# Square-wave drive and the Groszkowski shift

A mode of mass $m$ and stiffness $k$ obeys $ma+kx=F(v)$, where $v=\dot x$, $a=\dot v$, $\omega_0=\sqrt{k/m}$, and $F$ is a bounded, piecewise continuous, single-valued function on the range of $v$. Its motion is periodic with angular frequency $\omega$, and

$$v=\sum_{n\ge1}V_n\cos(n\omega t+\varphi_n),\qquad V_n\ge0 .$$

**Predict:** multiply the equation by $a$ and integrate over one period. What does the force contribute?

Nothing: $\oint F(v)\,a\,dt=\oint F(v)\,dv=0$, because $v$ returns to its starting value. Integration by parts gives $\oint xa\,dt=-\oint v^2dt$, so $m\langle a^2\rangle=k\langle v^2\rangle$. By Parseval's theorem,

$$\frac{\omega^2}{\omega_0^2}=\frac{\sum V_n^2}{\sum n^2V_n^2}.$$

If $\sum_{n\ge2}n^2V_n^2\ll V_1^2$, expansion to first order gives

$$\frac{\delta\omega}{\omega_0}\simeq-\frac{\varepsilon}{2},\qquad \varepsilon=\sum_{n\ge2}(n^2-1)\frac{V_n^2}{V_1^2},\qquad \delta\omega=\omega-\omega_0 .$$

## One mode, one switch

Model a piezoelectric plate by one mode. A comparator sets the drive voltage by the sign of $v$, which produces a square-wave force:

$$F(v)=F_0\,\mathrm{sgn}\,v-cv,\qquad F_0>0 .$$

Define $s=F_0/k$, $\zeta=c/(2m\omega_0)$ with $0<\zeta<1$, and $\gamma=\zeta/\sqrt{1-\zeta^2}$.

**Predict:** does the switching change the period of the damped oscillation?

Start at $x=-X$, $v=0$, with $v$ about to become positive. With $\theta=\omega_0\sqrt{1-\zeta^2}\,t$,

$$x=s-(X+s)e^{-\gamma\theta}(\cos\theta+\gamma\sin\theta),\qquad v=Ae^{-\gamma\theta}\sin\theta,$$

where $A$ is a positive constant. The velocity next vanishes at $\theta=\pi$. The second half-cycle is the mirror image if $x(\pi)=X$, which gives $X=s\coth(\pi\gamma/2)$. Switching therefore leaves the damped period unchanged:

$$\frac{\omega^2}{\omega_0^2}=1-\zeta^2 .$$

## Check it against the harmonics

**Predict:** which harmonics survive?

Since $v(\theta+\pi)=-v(\theta)$, the even ones vanish. For odd $n$, the Fourier integral gives

$$V_n=\frac{2A(1-r)}{\pi\sqrt{[\gamma^2+(n-1)^2][\gamma^2+(n+1)^2]}},\qquad r=e^{-\pi\gamma}.$$

The sums follow from Parseval's theorem and integrals over half a cycle:

$$\sum V_n^2=\frac{A^2(1-r^2)}{2\pi\gamma(1+\gamma^2)},\qquad \sum n^2V_n^2=\frac{A^2(1-r^2)}{2\pi\gamma}.$$

Their ratio is $1/(1+\gamma^2)=1-\zeta^2$, in agreement with the switching calculation.

Subtracting the sums and dividing by $V_1^2$ gives

$$\varepsilon=\frac{\pi\gamma^3(\gamma^2+4)}{8(1+\gamma^2)}\coth\frac{\pi\gamma}{2}.$$

As $\gamma\to0$, $\varepsilon/\gamma^2\to1$. The weak-harmonic shift thus tends to $-\zeta^2/2$, the leading term of $\sqrt{1-\zeta^2}-1$.

The closed-form shift $\sqrt{1-\zeta^2}-1$ is compared here with the weak-harmonic estimate $-\varepsilon/2$ and with the third-harmonic part of that estimate, $-4(V_3/V_1)^2$, as $\zeta$ varies. The estimate with all harmonics follows the closed form at small $\zeta$ and gives too large a downward shift as the damping grows. The third harmonic alone gives too small a shift over the whole range shown.

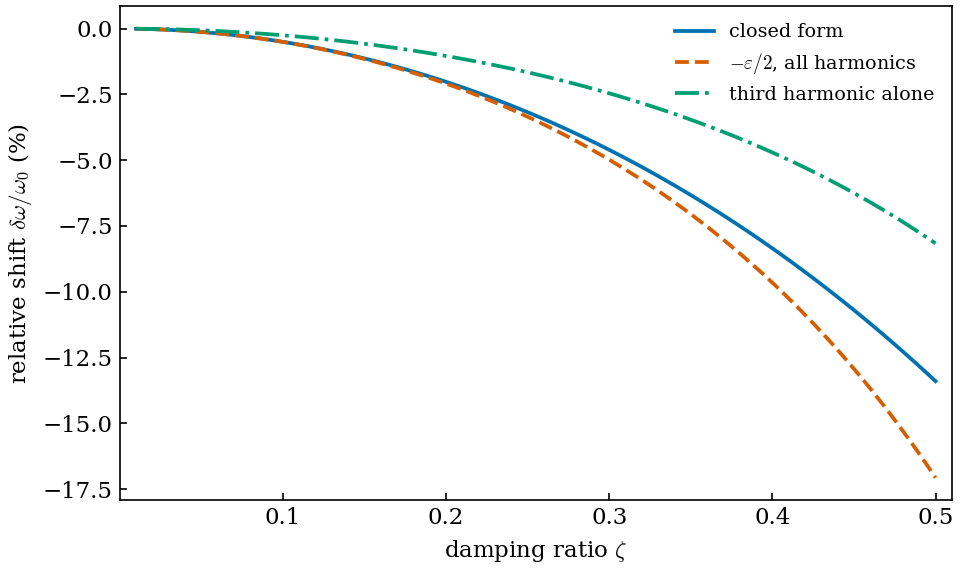

## Put in numbers

Take an assumed $\omega_0/2\pi$ of 1 MHz and an assumed $\zeta$ of 0.1.

| Quantity | Value |
|---|---:|
| $\omega/2\pi$ | 0.994987 MHz |
| $V_3/V_1$ | 2.51 % |
| $\delta\omega/\omega_0$, closed form | −0.5013 % |
| $-\varepsilon/2$, all harmonics | −0.5054 % |
| $-4(V_3/V_1)^2$, third harmonic alone | −0.2524 % |

**Predict:** what happens to the frequency if $F_0$ doubles at fixed $m$, $k$ and $c$?

It stays the same. Every $V_n$ doubles, so the harmonic ratios, and with them the shift, are unchanged.